# Appendix: Best-focus shift from the phase of mask diffraction orders

## Problem

A mask carries periodic lines and openings, mirror-symmetric about the centre of each opening. It is lit on axis by a coherent plane wave of vacuum wavelength $\lambda$ = 365 nm, with the electric field parallel to the lines. An aberration-free lens of numerical aperture NA = 0.60 images the mask at a wafer pitch $p$ = 700 nm into air, whose refractive index is assumed to be $n$ = 1.

Diffraction at the mask gives both first orders a phase $\phi$ = 0.05 rad relative to the zeroth order. On the wafer side, the amplitude of each first order is assumed to be $r$ = 0.4 times that of the zeroth order.

1. Find which orders form the image, and derive the intensity as a function of lateral position and defocus.
2. Derive the position of best focus and evaluate it, including its sign.
3. Derive the small-angle form of the result and its relative error.
4. Find the contrast at best focus, in the nominal image plane, and at a distance $d$ = 200 nm on either side of that plane.
5. A second grating on the same mask has a wafer pitch $p_2$ = 1000 nm and is assumed to have the same $\phi$. Find the separation of the two best-focus planes.
6. Show how the result carries over to light polarised in the plane of diffraction.

## Conventions and premises

Fields vary in time as $e^{-i\omega t}$, and $k_0=2\pi/\lambda$. The coordinate $x$ runs across the lines, with $x=0$ at the image of the centre of an opening. The coordinate $z$ increases along the direction of propagation, away from the lens. The image space is homogeneous, lossless and free of reflected waves. Intensity means $I=|\mathbf E|^2$.

The phases of the mask orders are referred to one plane at the mask, and the nominal image plane $z=0$ is conjugate to that plane. An aberration-free lens adds the same phase to every transmitted order between conjugate planes, so the relative phase at $z=0$ is $\phi$. We take $|\phi|<\pi$. Since the real part of $e^{i\phi}e^{-i\omega t}$ is $\cos(\omega t-\phi)$, a positive $\phi$ means that the first orders lag behind the zeroth order in time.

Contrast is defined between the centre of an opening and the centre of a line:

$$
C(z)=\frac{I(0,z)-I(p/2,z)}{I(0,z)+I(p/2,z)} . \tag{1}
$$

Best focus, $z_{\mathrm{bf}}$, is the maximum of $C(z)$ nearest to $z=0$.

## Solution

### 1. The three-beam image

Order $m$ has the transverse wavenumber $mK$, where $K=2\pi/p$. The lens transmits it if $|m|\lambda/p<\mathrm{NA}$. Here $\lambda/p$ = 0.5214 lies below NA and $2\lambda/p$ = 1.043 lies above it. The image is therefore formed by the three orders $m=0,\pm1$.

Each order is a plane wave that obeys the Helmholtz equation, $\nabla^2E+n^2k_0^2E=0$. The zeroth order has the axial wavenumber $nk_0$. The first orders have

$$
k_z=\sqrt{n^2k_0^2-K^2}=k_0\sqrt{n^2-(\lambda/p)^2}=nk_0\cos\theta , \tag{2}
$$

where $\theta$ is their angle to the axis, given by $n\sin\theta=\lambda/p$. In this problem $\theta$ = 31.4° and $\cos\theta$ = 0.8533.

All three electric fields point along the lines and add as scalars. With the amplitude of the zeroth order set to 1,

$$
E(x,z)=e^{ink_0z}+r\,e^{i\phi}e^{ik_zz}\left(e^{iKx}+e^{-iKx}\right)
=e^{ink_0z}\left[1+2r\,e^{i\psi(z)}\cos Kx\right]. \tag{3}
$$

The phase of the first orders relative to the zeroth order in the plane $z$ is

$$
\psi(z)=\phi-\Delta k\,z,\qquad
\Delta k=nk_0-k_z=k_0\left(n-\sqrt{n^2-(\lambda/p)^2}\right)>0 . \tag{4}
$$

Taking the squared modulus of Eq. (3) and using $2\cos^2Kx=1+\cos2Kx$ gives

$$
I(x,z)=1+2r^2+4r\cos\psi(z)\,\cos Kx+2r^2\cos 2Kx . \tag{5}
$$

The term in $\cos2Kx$ comes from the interference of the two first orders. They share the same $k_z$, so this term is independent of $z$. The focus dependence lies in the term in $\cos Kx$, which comes from the interference of the zeroth order with the first orders.

### 2. Best focus

At $x=0$ and $x=p/2$, Eq. (5) gives $I=1+4r^2\pm4r\cos\psi$, with the upper sign at $x=0$. Equation (1) becomes

$$
C(z)=\frac{4r}{1+4r^2}\cos(\phi-\Delta k\,z). \tag{6}
$$

The maxima lie at $z=(\phi+2\pi j)/\Delta k$ with integer $j$. For $|\phi|<\pi$, the one nearest to the nominal plane has $j=0$:

$$
\boxed{\,z_{\mathrm{bf}}=\frac{\phi}{\Delta k}
=\frac{\phi}{k_0\left(n-\sqrt{n^2-(\lambda/p)^2}\right)}\,} \tag{7}
$$

This result holds for on-axis coherent illumination, a symmetric grating, an aberration-free lens and the three-beam condition $\lambda/p<\mathrm{NA}<2\lambda/p$, with $\mathrm{NA}<n$. It does not contain $r$.

Equation (4) can now be written as $\psi=-\Delta k\,(z-z_{\mathrm{bf}})$. The phase $\phi$ thus translates the whole intensity pattern of Eq. (5) along the axis by $z_{\mathrm{bf}}$, without changing its shape. The sign follows from $k_z<nk_0$: the zeroth order gains phase faster along $z$ than the first orders do, and it makes up a positive $\phi$ at a positive $z$.

With the data of the problem:

- $k_0=2\pi/\lambda$ = 17.214 rad/µm,
- $k_z=nk_0\cos\theta$ = 14.689 rad/µm,
- $\Delta k=nk_0-k_z$ = 2.525 rad/µm.

Hence $z_{\mathrm{bf}}$ = (0.05 rad)/(2.525 rad/µm) = **19.8 nm**. Best focus moves along the direction of propagation, away from the lens. The neighbouring contrast maxima lie at a distance $2\pi/\Delta k$ = 2.49 µm on either side of it.

### 3. Small-angle form

For $\lambda/(np)\ll1$, the square root in Eq. (4) expands to $n-\lambda^2/(2np^2)$ at leading order. Then $\Delta k\approx\pi\lambda/(np^2)$, and

$$
z_{\mathrm{bf}}\approx z_{\mathrm{par}}=\frac{\phi\,n\,p^2}{\pi\lambda}. \tag{8}
$$

To find the error, write $\Delta k=nk_0(1-\cos\theta)=nk_0\sin^2\theta/(1+\cos\theta)$ and insert $\sin\theta=\lambda/(np)$. This gives

$$
z_{\mathrm{bf}}=z_{\mathrm{par}}\,\frac{1+\cos\theta}{2},
\qquad
\frac{z_{\mathrm{par}}-z_{\mathrm{bf}}}{z_{\mathrm{bf}}}=\tan^2\frac{\theta}{2}. \tag{9}
$$

Here $z_{\mathrm{par}}$ = 0.05 × 1 × (700 nm)²/(π × 365 nm) = 21.4 nm. The small-angle form overestimates the shift by 1.6 nm, or 7.9 %.

### 4. Contrast through focus

For the assumed amplitude ratio, Eq. (6) gives the following values.

| Plane | $z$ (nm) | $\psi$ (rad) | $C$ |
|---|---|---|---|
| Towards the lens | −200 | 0.555 | 0.8291 |
| Nominal image plane | 0 | 0.050 | 0.9744 |
| Best focus | 19.8 | 0 | 0.9756 |
| Away from the lens | 200 | -0.455 | 0.8763 |

In the nominal plane, the contrast falls short of its maximum by the fraction $1-\cos\phi$, which is 0.12 %. This loss is of second order in $\phi$.

The two defocused planes have unequal contrast. Expanding $\cos(\phi\mp\Delta k\,d)$ with the addition theorem gives their imbalance:

$$
A=\frac{C(d)-C(-d)}{C(d)+C(-d)}=\tan\phi\,\tan(\Delta k\,d). \tag{10}
$$

Both contrasts are positive when $|\phi|+\Delta k\,d<\pi/2$, which is satisfied here with $\Delta k\,d$ = 0.505 rad. The imbalance is $A$ = 2.77 %. It is of first order in $\phi$ and independent of $r$, and under this condition it has the sign of the focus shift.

### 5. The second pitch

For the second grating, $\lambda/p_2$ = 0.365 and $2\lambda/p_2$ = 0.730 lie on either side of NA, so Eq. (7) applies again. Its axial wavenumber difference is $\Delta k_2$ = 1.188 rad/µm, and its best focus lies at (0.05 rad)/(1.188 rad/µm) = 42.1 nm.

The two best-focus planes of the model are **22.3 nm** apart, with that of the larger pitch farther from the lens. Moving the wafer changes $z$ by the same amount for both gratings and leaves this separation unchanged.

Equation (7) gives the best focus for any pitch in the three-beam range, from 608 nm to 1217 nm, and is plotted over this range with the small-angle form of Eq. (8), for fixed $\phi$ = 0.05 rad, $\lambda$ = 365 nm and $n$ = 1. The shift grows roughly as the square of the pitch, from 19.8 nm for the first grating to 42.1 nm for the second. The small-angle form lies above the full result by a nearly constant amount, so its relative error falls as the pitch increases.

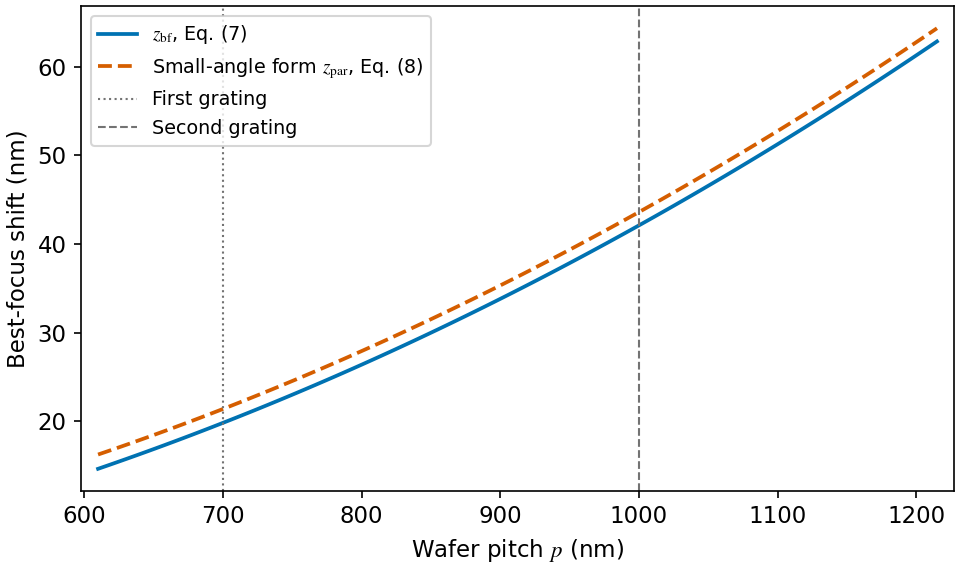

### 6. Polarisation in the plane of diffraction

Let the electric field lie in the $xz$ plane, and let $r$ and $\phi$ now denote the amplitude ratio and phase for this polarisation. Each field is perpendicular to its wave vector. The unit field vectors are therefore $\hat{\mathbf x}$ for the zeroth order and $\hat{\mathbf x}\cos\theta\mp\hat{\mathbf z}\sin\theta$ for the orders $\pm1$. Their sum has the components

$$
E_x=e^{ink_0z}\left[1+2r\cos\theta\,e^{i\psi}\cos Kx\right],\qquad
E_z=-2ir\sin\theta\,e^{ink_0z}e^{i\psi}\sin Kx . \tag{11}
$$

The component $E_z$ vanishes at $x=0$ and $x=p/2$, and $E_x$ has the form of Eq. (3) with $r$ replaced by $r\cos\theta$. The contrast is then Eq. (6) with the same replacement. Since $\cos\theta>0$, its maxima stay at the same values of $\psi$, and Eq. (7) holds with the phase that belongs to this polarisation. If the mask gives the two polarisations phases that differ by $\delta\phi$, their best-focus planes are separated by $\delta\phi/\Delta k$.